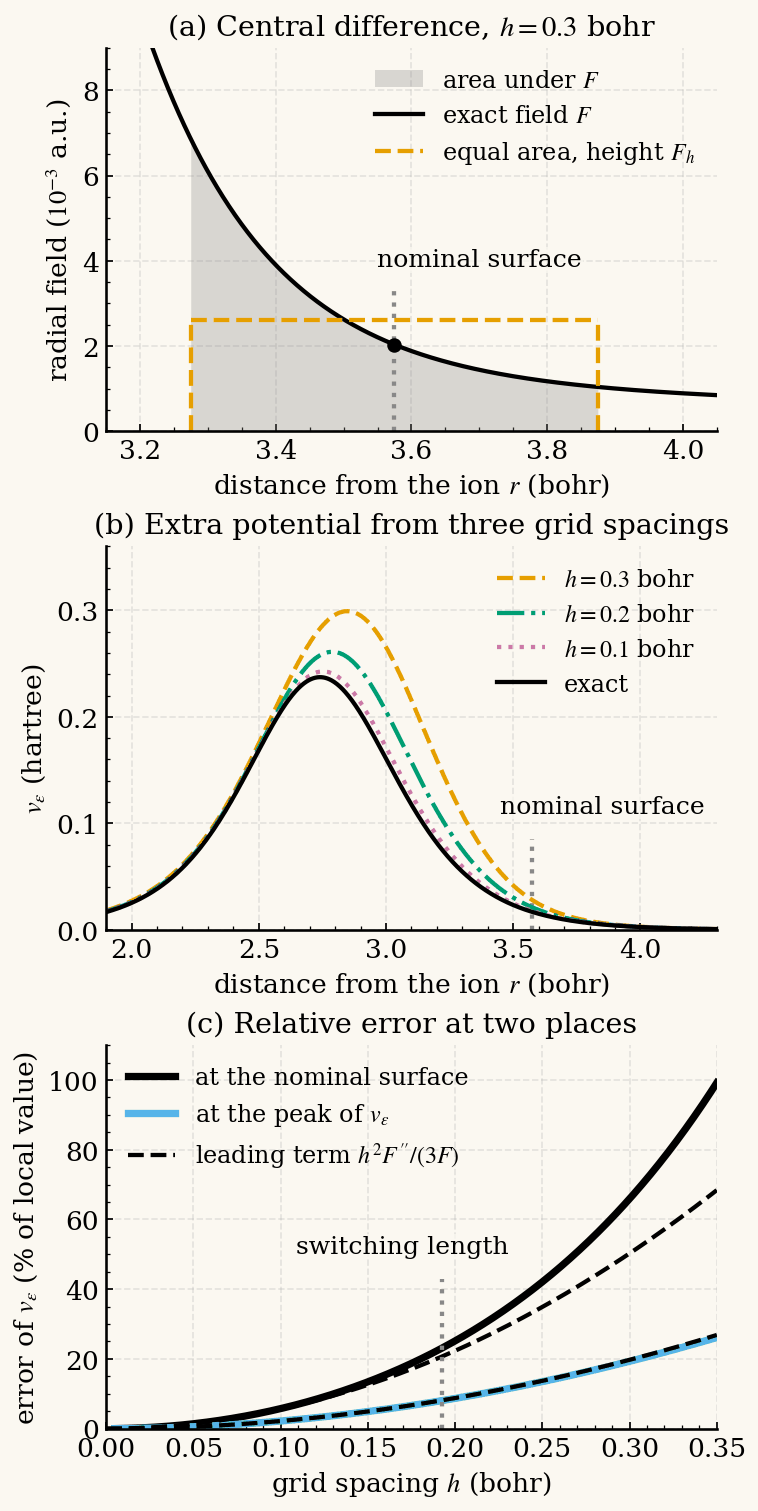

Panel (c) doesn't show that the grid does most damage at the nominal surface. Its errors are percentages of the *local* $v_\varepsilon$, the extra potential electrons feel because the permittivity depends on their density. At $h=0.3$ bohr, the surface error is about 66% of only 0.017 hartree, or 0.011 hartree. Now measure the vertical gap between the orange dashed and black curves in (b) near $r=3.0$ bohr. It is roughly nine times larger, and it sits on the outer flank of the peak.

Panel (a) shows where the error comes from. A central difference of the electrostatic potential over $r\pm h$ returns the mean field $F_h$ across that window, not the field $F$ at its centre. Here $F$ is convex, so the steep left side lifts the mean above the dot. Since $v_\varepsilon\propto F^2$, divide the rectangle's height by the dot's, square the ratio and subtract one: within reading error, you recover the thick black curve of (c) at $h=0.3$.

This matters if you plan to extrapolate in $h$. Halve the spacing from 0.3 to 0.15 bohr and follow both solid curves in (c). The blue one drops by about four, as an $h^2$ error should. The black one drops by about five, because higher orders still contribute at the surface. The usual two-grid formula,

$$v_\varepsilon\approx\frac{4v_{0.15}-v_{0.3}}{3},$$

therefore works well at the peak position but overcorrects at the surface, leaving $v_\varepsilon$ a few per cent too *low*, although both inputs were too high. Start the pair where the black curve still follows its dashed partner, at around 0.1 bohr or below.

These curves isolate the difference formula: it is applied to the exact potential of a model cation with prescribed density, so a real run adds the Poisson solver's own error. For convergence tests, I'd monitor the outer flank in hartree as well as the surface in per cent.